# The BCS gap equation at finite temperature

## Model and result

Consider electrons in a homogeneous metal in equilibrium at temperature $T$, with $\beta=1/k_BT$. The band energy $\xi_{\mathbf k}=\xi_{-\mathbf k}$ is independent of spin and is measured from the chemical potential $\mu$, which is held fixed. The electrons are described by the reduced BCS Hamiltonian

$$
H=\sum_{\mathbf k\sigma}\xi_{\mathbf k}\,c^\dagger_{\mathbf k\sigma}c_{\mathbf k\sigma}-V{\sum_{\mathbf k,\mathbf k'}}'\,b^\dagger_{\mathbf k}b_{\mathbf k'},\qquad b_{\mathbf k}=c_{-\mathbf k\downarrow}c_{\mathbf k\uparrow}. \tag{1}
$$

Here $V>0$ is a constant attraction, and the prime restricts each wave vector to the shell $|\xi_{\mathbf k}|<W$, with the cutoff $W=\hbar\omega_D$. The density of states **per spin** of the whole sample, $N_0$, is taken constant across the shell. The shell then holds $2N_0W$ wave vectors, and for an even function $g$

$$
{\sum_{\mathbf k}}'g(\xi_{\mathbf k})=2N_0\int_0^W g(\xi)\,d\xi . \tag{2}
$$

The limit of large volume is taken with $N_0$ proportional to the volume and $V$ inversely proportional to it, so that the coupling $\lambda=N_0V$ stays fixed.

The pair field and the gap are defined by

$$
B=V{\sum_{\mathbf k}}'b_{\mathbf k},\qquad \Delta=\langle B\rangle ,
$$

and the overall phase of the electron operators is chosen to make $\Delta$ real and non-negative. We write $\Delta_{\mathbf k}=\Delta$ inside the shell and $\Delta_{\mathbf k}=0$ outside it.

Three statements are to be derived. The excitations are fermions whose occupation and energy are

$$
f(E)=\frac{1}{e^{E/k_BT}+1},\qquad E=\sqrt{\xi^2+\Delta^2}. \tag{3}
$$

A nonzero gap obeys

$$
\frac{1}{N_0V}=\int_0^{\hbar\omega_D}\frac{d\xi}{E}\,\tanh\frac{E}{2k_BT}. \tag{4}
$$

In the weak-coupling limit $\lambda\to0$, with $\Delta_0$ the gap at $T=0$, this becomes

$$
\ln\frac{\Delta_0}{\Delta}=2\int_0^\infty d\xi\,\frac{f(E)}{E}. \tag{5}
$$

## First derivation: minimizing the free energy

### The trial state

For any density operator $\rho$, define $U=\mathrm{Tr}\,\rho H$ and $S=-k_B\mathrm{Tr}\,\rho\ln\rho$. The Gibbs variational principle states that $F=U-TS$ is at least as large as its equilibrium value. Because $H$ contains the term $-\mu N$, this $F$ is the free energy at fixed chemical potential.

To build a family of trial states, introduce for each $\mathbf k$ the operators

$$
\gamma_{\mathbf k0}=u_{\mathbf k}c_{\mathbf k\uparrow}-v_{\mathbf k}c^\dagger_{-\mathbf k\downarrow},\qquad
\gamma^\dagger_{\mathbf k1}=v_{\mathbf k}c_{\mathbf k\uparrow}+u_{\mathbf k}c^\dagger_{-\mathbf k\downarrow}.
$$

They obey fermion anticommutation rules when $u_{\mathbf k}^2+v_{\mathbf k}^2=1$, which we satisfy with $u_{\mathbf k}=\cos\theta_{\mathbf k}$ and $v_{\mathbf k}=\sin\theta_{\mathbf k}$. The inverse relations are

$$
c_{\mathbf k\uparrow}=u_{\mathbf k}\gamma_{\mathbf k0}+v_{\mathbf k}\gamma^\dagger_{\mathbf k1},\qquad
c_{-\mathbf k\downarrow}=-v_{\mathbf k}\gamma^\dagger_{\mathbf k0}+u_{\mathbf k}\gamma_{\mathbf k1}.
$$

In the trial state these quasiparticles are statistically independent, with arbitrary occupations $f_{\mathbf k\alpha}$ for $\alpha=0,1$:

$$
\rho=\prod_{\mathbf k\alpha}\left[f_{\mathbf k\alpha}\,\gamma^\dagger_{\mathbf k\alpha}\gamma_{\mathbf k\alpha}+(1-f_{\mathbf k\alpha})\,\gamma_{\mathbf k\alpha}\gamma^\dagger_{\mathbf k\alpha}\right].
$$

The angles and the occupations are the variational parameters.

### Energy and entropy

Insert the inverse relations and use $\langle\gamma^\dagger_{\mathbf k\alpha}\gamma_{\mathbf k\alpha}\rangle=f_{\mathbf k\alpha}$. Products of two different quasiparticle modes average to zero. With the index $\mathbf k$ suppressed on the right,

$$
\langle n_{\mathbf k\uparrow}\rangle=u^2f_0+v^2(1-f_1),\qquad
\langle n_{-\mathbf k\downarrow}\rangle=v^2(1-f_0)+u^2f_1,
$$

$$
\langle b_{\mathbf k}\rangle=-uv\,f_0+uv\,(1-f_1),
$$

where $n_{\mathbf k\sigma}=c^\dagger_{\mathbf k\sigma}c_{\mathbf k\sigma}$. In terms of $s_{\mathbf k}=1-f_{\mathbf k0}-f_{\mathbf k1}$ these give

$$
\langle n_{\mathbf k\uparrow}+n_{-\mathbf k\downarrow}\rangle=1-s_{\mathbf k}\cos2\theta_{\mathbf k},\qquad
\Delta=\frac V2{\sum_{\mathbf k}}'s_{\mathbf k}\sin2\theta_{\mathbf k}. \tag{6}
$$

Since $\rho$ is a product over $\mathbf k$, the average $\langle b^\dagger_{\mathbf k}b_{\mathbf k'}\rangle$ factorizes for $\mathbf k\ne\mathbf k'$. The interaction energy is therefore

$$
-\frac{\Delta^2}{V}-V{\sum_{\mathbf k}}'\left(\langle b^\dagger_{\mathbf k}b_{\mathbf k}\rangle-\langle b_{\mathbf k}\rangle^2\right).
$$

Each bracket lies between 0 and 1, so the second term is at most $2\lambda W$ in magnitude. This bound does not grow with the volume, whereas $\Delta^2/V$ does, and the second term drops out of the free energy per volume.

Complex coefficients would not lower $F$. A phase of $v_{\mathbf k}$ leaves the kinetic energy and the entropy unchanged and multiplies $\langle b_{\mathbf k}\rangle$ by a phase factor, and $-|\langle B\rangle|^2/V$ is lowest when all these averages have the same phase.

The entropy of independent fermion modes is the sum of their separate entropies. Hence

$$
F=\sum_{\mathbf k}\xi_{\mathbf k}\left(1-s_{\mathbf k}\cos2\theta_{\mathbf k}\right)-\frac{\Delta^2}{V}
+k_BT\sum_{\mathbf k\alpha}\left[f_{\mathbf k\alpha}\ln f_{\mathbf k\alpha}+(1-f_{\mathbf k\alpha})\ln(1-f_{\mathbf k\alpha})\right], \tag{7}
$$

in which $\Delta$ depends on the parameters through (6).

### Variation

Differentiating (7), including this dependence, gives

$$
\frac{\partial F}{\partial\theta_{\mathbf k}}=2s_{\mathbf k}\left(\xi_{\mathbf k}\sin2\theta_{\mathbf k}-\Delta_{\mathbf k}\cos2\theta_{\mathbf k}\right), \tag{8}
$$

$$
\frac{\partial F}{\partial f_{\mathbf k\alpha}}=\xi_{\mathbf k}\cos2\theta_{\mathbf k}+\Delta_{\mathbf k}\sin2\theta_{\mathbf k}+k_BT\ln\frac{f_{\mathbf k\alpha}}{1-f_{\mathbf k\alpha}}. \tag{9}
$$

For $T>0$ the logarithm in (9) diverges at both ends of the interval $0\le f_{\mathbf k\alpha}\le1$, so the minimum lies inside it. For $s_{\mathbf k}\neq0$, the derivative (8) vanishes when

$$
\cos2\theta_{\mathbf k}=\frac{\xi_{\mathbf k}}{E_{\mathbf k}},\qquad \sin2\theta_{\mathbf k}=\frac{\Delta_{\mathbf k}}{E_{\mathbf k}},\qquad E_{\mathbf k}=\sqrt{\xi_{\mathbf k}^2+\Delta_{\mathbf k}^2}, \tag{10}
$$

that is, $u_{\mathbf k}^2=\tfrac12(1+\xi_{\mathbf k}/E_{\mathbf k})$ and $v_{\mathbf k}^2=\tfrac12(1-\xi_{\mathbf k}/E_{\mathbf k})$. The solution with both signs reversed interchanges $\gamma_{\mathbf k0}$ and $\gamma^\dagger_{\mathbf k1}$ up to a sign, and describes the same states with the occupations relabeled.

The remaining possibility, $s_{\mathbf k}=0$, is not a minimum where $E_{\mathbf k}>0$. In that case $F$ is independent of $\theta_{\mathbf k}$, and the angle can be turned to the value (10) at no cost. There the two derivatives (9) add up to $2E_{\mathbf k}$, so that $F$ can be lowered.

With (10), the first two terms of (9) sum to $E_{\mathbf k}$. Setting (9) to zero gives $f_{\mathbf k\alpha}/(1-f_{\mathbf k\alpha})=e^{-\beta E_{\mathbf k}}$ for both values of $\alpha$, which is (3). It follows that $s_{\mathbf k}=1-2f(E_{\mathbf k})=\tanh(\beta E_{\mathbf k}/2)$, and (6) becomes

$$
\Delta=V{\sum_{\mathbf k}}'\frac{\Delta}{2E_{\mathbf k}}\tanh\frac{\beta E_{\mathbf k}}{2}.
$$

For $\Delta\ne0$ we divide by $V\Delta$ and use (2). The factor 2 from the two halves of the shell cancels the 2 in the denominator, and the result is (4).

### Which solution is the minimum

The stationarity conditions are also met by $\Delta=0$. To compare the solutions, note that $-\Delta^2/V$ is the minimum of $(D^2-2D\Delta)/V$ over a real auxiliary variable $D$. Make this replacement in (7) and minimize first over the angles and occupations at fixed $D$. The function separates into one term for each $\mathbf k$, whose minimum is given by (10) and (3) with $D$ in place of $\Delta$. What remains is

$$
\Phi(D)=\frac{D^2}{V}+\sum_{\mathbf k}\left[\xi_{\mathbf k}-2k_BT\ln\left(2\cosh\frac{\beta E_{\mathbf k}}{2}\right)\right],
$$

with $E_{\mathbf k}=\sqrt{\xi_{\mathbf k}^2+D^2}$ inside the shell. This function is even in $D$, and its slope is

$$
\frac{d\Phi}{dD}=2N_0D\left[\frac1\lambda-J(D,T)\right],\qquad
J(D,T)=\int_0^W\frac{\tanh\left(\tfrac12\beta\sqrt{\xi^2+D^2}\right)}{\sqrt{\xi^2+D^2}}\,d\xi . \tag{11}
$$

Because $\tanh x$ increases and $(\tanh x)/x$ decreases for $x>0$, the integral $J$ decreases strictly with $T$ and with $D>0$. It tends to zero when either becomes large, and $J(0,T)$ diverges as $T\to0$. The condition $J(0,T_c)=1/\lambda$ therefore defines a single temperature $T_c$.

For $T\ge T_c$ the slope (11) is positive at every $D>0$, and the minimum is the normal state. For $T<T_c$ the slope is negative at small $D$ and changes sign once. Equation (4) then has one positive root, which is the lowest point of $F$ within the trial family and which decreases as $T$ rises.

### Weak coupling

At $T=0$ the hyperbolic tangent in (4) equals 1, so that

$$
\frac1\lambda=\operatorname{arsinh}\frac{W}{\Delta_0},\qquad \Delta_0=\frac{W}{\sinh(1/\lambda)}. \tag{12}
$$

Write $\tanh(\beta E/2)=1-2f(E)$ in (4) and eliminate $\lambda$ with (12):

$$
\operatorname{arsinh}\frac W\Delta-\operatorname{arsinh}\frac W{\Delta_0}=2\int_0^W\frac{f(E)}{E}\,d\xi .
$$

With $\operatorname{arsinh}x=\ln\left(x+\sqrt{x^2+1}\right)$, this can be rearranged as

$$
\ln\frac{\Delta_0}{\Delta}=2\int_0^\infty\frac{f(E)}{E}\,d\xi+R_1-R_2,
$$

$$
R_1=\ln\frac{W+\sqrt{W^2+\Delta_0^2}}{W+\sqrt{W^2+\Delta^2}},\qquad R_2=2\int_W^\infty\frac{f(E)}{E}\,d\xi .
$$

The inequalities $0\le\Delta\le\Delta_0$ and $f(E)/E\le e^{-\beta\xi}/W$, the latter for $\xi\ge W$, bound the two remainders:

$$
0\le R_1\le\frac{\Delta_0^2}{4W^2},\qquad 0\le R_2\le\frac{2k_BT}{W}\,e^{-W/k_BT}. \tag{13}
$$

As $\lambda\to0$, equation (12) gives $\Delta_0/W\to0$. Also $k_BT_c/W\to0$, since $J(0,T_c)$ is an increasing function of $W/k_BT_c$ that is finite at finite argument and must equal $1/\lambda$. Both remainders vanish for $T<T_c$, and (5) follows.

## Second derivation: equations of motion in imaginary time

### Equations for the operators

This route starts again from (1), with averages taken in the Gibbs state $e^{-\beta H}/\mathrm{Tr}\,e^{-\beta H}$. Operators evolve in imaginary time as $O(\tau)=e^{\tau H}Oe^{-\tau H}$, so that $\partial_\tau O=[H,O]$.

The interaction in (1) is $-B^\dagger B/V$. For $\mathbf k$ in the shell, the anticommutation rules give

$$
[B^\dagger,c_{\mathbf k\uparrow}]=-Vc^\dagger_{-\mathbf k\downarrow},\qquad [B,c^\dagger_{-\mathbf k\downarrow}]=-Vc_{\mathbf k\uparrow},
$$

while $B$ commutes with $c_{\mathbf k\uparrow}$ and $B^\dagger$ commutes with $c^\dagger_{-\mathbf k\downarrow}$. Therefore

$$
\partial_\tau c_{\mathbf k\uparrow}=-\xi_{\mathbf k}c_{\mathbf k\uparrow}+c^\dagger_{-\mathbf k\downarrow}B,\qquad
\partial_\tau c^\dagger_{-\mathbf k\downarrow}=\xi_{\mathbf k}c^\dagger_{-\mathbf k\downarrow}+B^\dagger c_{\mathbf k\uparrow}. \tag{14}
$$

Since $H$ conserves the electron number and $B$ lowers it by two, $\langle B\rangle$ vanishes in a finite sample. We therefore add a source $-\eta\sum_{\mathbf k}'(b_{\mathbf k}+b^\dagger_{\mathbf k})$ with $\eta>0$, and let $\eta\to0$ after the volume has gone to infinity. The source shifts $B$ to $B+\eta$ in (14) and fixes the phase of $\Delta$.

The pair field obeys

$$
[B,B^\dagger]=V^2{\sum_{\mathbf k}}'\left(1-n_{\mathbf k\uparrow}-n_{-\mathbf k\downarrow}\right).
$$

The norm of this commutator is at most $2\lambda WV$, which vanishes at large volume. The premise of the second route is that $B$ also has a sharp value in this limit: inside a correlation function with one further electron operator, $B$ and $B^\dagger$ in (14) may be replaced by the number $\Delta$. With the index on $\xi$ suppressed, the equations become linear:

$$
\partial_\tau\begin{pmatrix}c_{\mathbf k\uparrow}\\ c^\dagger_{-\mathbf k\downarrow}\end{pmatrix}=-M\begin{pmatrix}c_{\mathbf k\uparrow}\\ c^\dagger_{-\mathbf k\downarrow}\end{pmatrix},\qquad
M=\begin{pmatrix}\xi&-\Delta\\-\Delta&-\xi\end{pmatrix}. \tag{15}
$$

### Spectrum and occupations

The matrix $M$ is traceless and its square is $\xi^2+\Delta^2$ times the unit matrix, so its eigenvalues are $\pm E$. Let $a$ be the combination of $c_{\mathbf k\uparrow}$ and $c^\dagger_{-\mathbf k\downarrow}$ whose coefficients form the normalized eigenvector for $+E$. Then $\{a,a^\dagger\}=1$ and $a(\tau)=e^{-E\tau}a$. The cyclic property of the trace gives

$$
\langle a^\dagger a\rangle=\langle a(\beta)\,a^\dagger\rangle=e^{-\beta E}\left(1-\langle a^\dagger a\rangle\right),
$$

whose solution is $\langle a^\dagger a\rangle=f(E)$. The eigenvector for $-E$ gives a mode with occupation $f(-E)=1-f(E)$. A hole in that mode is a second excitation, with energy $E$ and occupation $f(E)$. This establishes (3).

### Green functions

With $\mathrm T_\tau$ the fermionic time ordering, define the normal and anomalous Green functions

$$
G(\tau)=-\langle\mathrm T_\tau\,c_{\mathbf k\uparrow}(\tau)\,c^\dagger_{\mathbf k\uparrow}(0)\rangle,\qquad
A(\tau)=-\langle\mathrm T_\tau\,c^\dagger_{-\mathbf k\downarrow}(\tau)\,c^\dagger_{\mathbf k\uparrow}(0)\rangle .
$$

At $\tau=0$ the function $G$ jumps by $-1$. The function $A$ is continuous there, because its two operators anticommute, and $A(0)=\langle b^\dagger_{\mathbf k}\rangle$. Equation (15) then yields the Gor'kov equations

$$
\partial_\tau G=-\delta(\tau)-\xi G+\Delta A,\qquad \partial_\tau A=\xi A+\Delta G .
$$

By the cyclic property of the trace, both functions change sign when $\tau$ is shifted by $\beta$. They have the expansion $G(\tau)=k_BT\sum_nG_ne^{-i\varepsilon_n\tau}$, and likewise for $A$, with the Matsubara energies $\varepsilon_n=(2n+1)\pi k_BT$ and $n$ running over all integers. The differential equations become

$$
(i\varepsilon_n-\xi)G_n+\Delta A_n=1,\qquad \Delta G_n+(i\varepsilon_n+\xi)A_n=0 .
$$

The determinant of this system is $-(\varepsilon_n^2+E^2)$, and its solution is

$$
G_n=-\frac{i\varepsilon_n+\xi}{\varepsilon_n^2+E^2},\qquad A_n=\frac{\Delta}{\varepsilon_n^2+E^2}.
$$

The number that replaced the pair field must equal its average, $\Delta=V\sum_{\mathbf k}'A(0)$. For $\Delta\ne0$, and with (2), this condition reads

$$
\frac1\lambda=2\int_0^Wd\xi\;k_BT\sum_{n}\frac{1}{\varepsilon_n^2+E^2}. \tag{16}
$$

### The sum over Matsubara energies

The Poisson summation formula for the points $\varepsilon_n$ is

$$
k_BT\sum_ng(\varepsilon_n)=\sum_{m=-\infty}^{\infty}(-1)^m\int_{-\infty}^{\infty}\frac{d\varepsilon}{2\pi}\,e^{im\beta\varepsilon}g(\varepsilon).
$$

It holds for a continuous function that, like its Fourier transform, decays at least as an inverse square. For $g=1/(\varepsilon^2+E^2)$, close the contour in the upper half plane when $m\ge0$ and in the lower one when $m<0$. The pole at $\pm iE$ gives the value $e^{-|m|\beta E}/2E$ for the integral, and so

$$
k_BT\sum_n\frac{1}{\varepsilon_n^2+E^2}=\frac1{2E}\left[1+2\sum_{m=1}^\infty(-1)^me^{-m\beta E}\right]=\frac{1-2f(E)}{2E}. \tag{17}
$$

The last step sums the geometric series $\sum_{m\ge1}(-1)^{m+1}e^{-m\beta E}=f(E)$. Since $1-2f(E)=\tanh(\beta E/2)$, inserting (17) into (16) gives (4).

### Weak coupling

Now integrate the series in (17) term by term, which is allowed because it converges absolutely and uniformly in $\xi$ for $\Delta>0$:

$$
\frac1\lambda=\operatorname{arsinh}\frac W\Delta-2\sum_{m=1}^\infty(-1)^{m+1}\int_0^W\frac{e^{-m\beta E}}{E}\,d\xi .
$$

The terms with $m\ge1$ vanish as $T\to0$, which identifies the left side with $\operatorname{arsinh}(W/\Delta_0)$. Weak coupling is thus the limit $W\to\infty$ at fixed $\Delta_0$ and $T$. In it the difference of the two inverse hyperbolic sines tends to $\ln(\Delta_0/\Delta)$. The substitution $\xi=\Delta\sinh y$ turns each remaining integral into the modified Bessel function $K_0(z)=\int_0^\infty e^{-z\cosh y}dy$ at $z=m\beta\Delta$:

$$
\ln\frac{\Delta_0}{\Delta}=2\sum_{m=1}^\infty(-1)^{m+1}K_0\!\left(\frac{m\Delta}{k_BT}\right). \tag{18}
$$

Summing the geometric series under the integral sign converts the right side into $2\int_0^\infty d\xi\,f(E)/E$, which is (5).

## The gap of a model metal

At $T_c$, equation (4) reads $1/\lambda=\int_0^X(\tanh x)\,dx/x$ with $X=W/2k_BT_c$. Integrate by parts and use $\int_0^\infty\ln x\,\operatorname{sech}^2x\,dx=\ln(\pi/4)-\gamma_E$, where $\gamma_E$ is Euler's constant. For $X\to\infty$ this gives $1/\lambda=\ln(2e^{\gamma_E}W/\pi k_BT_c)$. In the same limit (12) gives $1/\lambda=\ln(2W/\Delta_0)$, and therefore

$$
\Delta_0=\pi e^{-\gamma_E}\,k_BT_c . \tag{19}
$$

The prefactor is 1.764. With (19), equation (5) fixes $\Delta/\Delta_0$ as a function of $T/T_c$ that contains neither $\lambda$ nor $W$.

The gap stays almost flat at low temperature, where few quasiparticles are excited: the weak-coupling solution of (5), plotted as $\Delta/\Delta_0$ against $T/T_c$ with the values tabulated below as points, is still 0.957 at $T/T_c=0.5$, and then falls ever more steeply to zero at $T_c$. The second curve, $\exp[-2K_0(\Delta_0/k_BT)]$, keeps only the first term of (18) with $\Delta_0$ in its argument. It follows the onset of the decrease but misses the collapse near $T_c$, where the shrinking gap itself makes excitations easier to create.

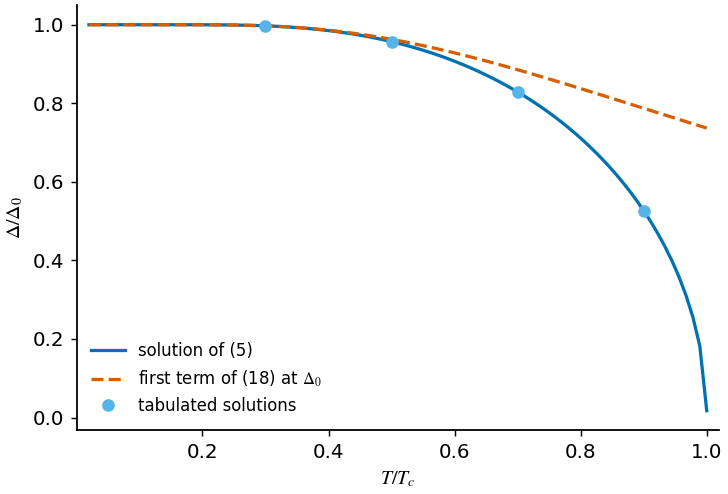

Take a model metal with an assumed transition temperature of 0.85 K and an assumed cutoff $W/k_B$ of 300 K. Equation (4) at $T_c$ gives a coupling $\lambda$ of 0.167, and (12) gives a gap $\Delta_0$ of 0.129 meV. The bound (13) on $R_1$ is 6.2 × 10⁻⁶, and the bound on $R_2$ is smaller than this for all $T\le T_c$.

The table lists the solutions of (5) for this model, with $\Delta_0$ from (19). Its last column is the series (18), summed through $m=25$ at each solution, and it reproduces the column before it.

| $T/T_c$ | $T$ (K) | $\Delta/\Delta_0$ | $\Delta$ (meV) | $\ln(\Delta_0/\Delta)$ | Series (18) |
|---|---|---|---|---|---|
| 0.3 | 0.255 | 0.9971 | 0.129 | 0.00288 | 0.00288 |
| 0.5 | 0.425 | 0.9569 | 0.124 | 0.0441 | 0.0441 |
| 0.7 | 0.595 | 0.8288 | 0.107 | 0.188 | 0.188 |
| 0.9 | 0.765 | 0.5263 | 0.0680 | 0.642 | 0.642 |

## What each route assumes

**Shared premises.** Both routes use the Hamiltonian (1): pairs of opposite spin and zero total momentum, an instantaneous attraction that is constant within a sharp shell, and a spin-independent band with $\xi_{\mathbf k}=\xi_{-\mathbf k}$. Both take a constant $N_0$, equilibrium at fixed $\mu$, and the limit of large volume at fixed $\lambda$. Neither uses a small $\lambda$ to reach (3) and (4). Equations (5), (18) and (19) need the further limit $\lambda\to0$, and (13) bounds the difference between the two sides of (5) at finite coupling.

**The variational route** assumes a form for the state: a product of independent quasiparticle modes, each mixing $(\mathbf k\uparrow)$ with $(-\mathbf k\downarrow)$. It relies on the Gibbs principle and on the entropy of such a product. The energy $E$ and the Fermi function both come out of the minimization. The route also supplies an upper bound on the equilibrium free energy, and it shows that below $T_c$ the solution with a gap lies lower than the normal one.

**The equation-of-motion route** assumes a property of correlations: with the source removed after the volume has become infinite, the pair field acts as a number. It uses neither a trial state nor an entropy. The energy $E$ is an eigenvalue of the linearized dynamics, and the Fermi function comes from the cyclic property of the thermal trace. Its result is a consistency condition that $\Delta=0$ also satisfies, so the choice between the solutions rests on the comparison of free energies in (11).

**The link between the premises.** Substituting the quasiparticle operators with the angles (10) gives the identity

$$
\sum_{\mathbf k\sigma}\xi_{\mathbf k}n_{\mathbf k\sigma}-\sum_{\mathbf k}\Delta_{\mathbf k}\left(b_{\mathbf k}+b^\dagger_{\mathbf k}\right)
=\sum_{\mathbf k\alpha}E_{\mathbf k}\gamma^\dagger_{\mathbf k\alpha}\gamma_{\mathbf k\alpha}+\sum_{\mathbf k}\left(\xi_{\mathbf k}-E_{\mathbf k}\right).
$$

The right side shows that the minimizing trial state, with occupations (3), is the Gibbs state of this quadratic Hamiltonian. The left side generates the linear equations (15). In that state $\langle B^\dagger B\rangle-\Delta^2$ is at most $2\lambda WV$, by the bound used for the interaction energy, and it vanishes at large volume. The state selected by the first route therefore has the sharp pair field that the second route assumes.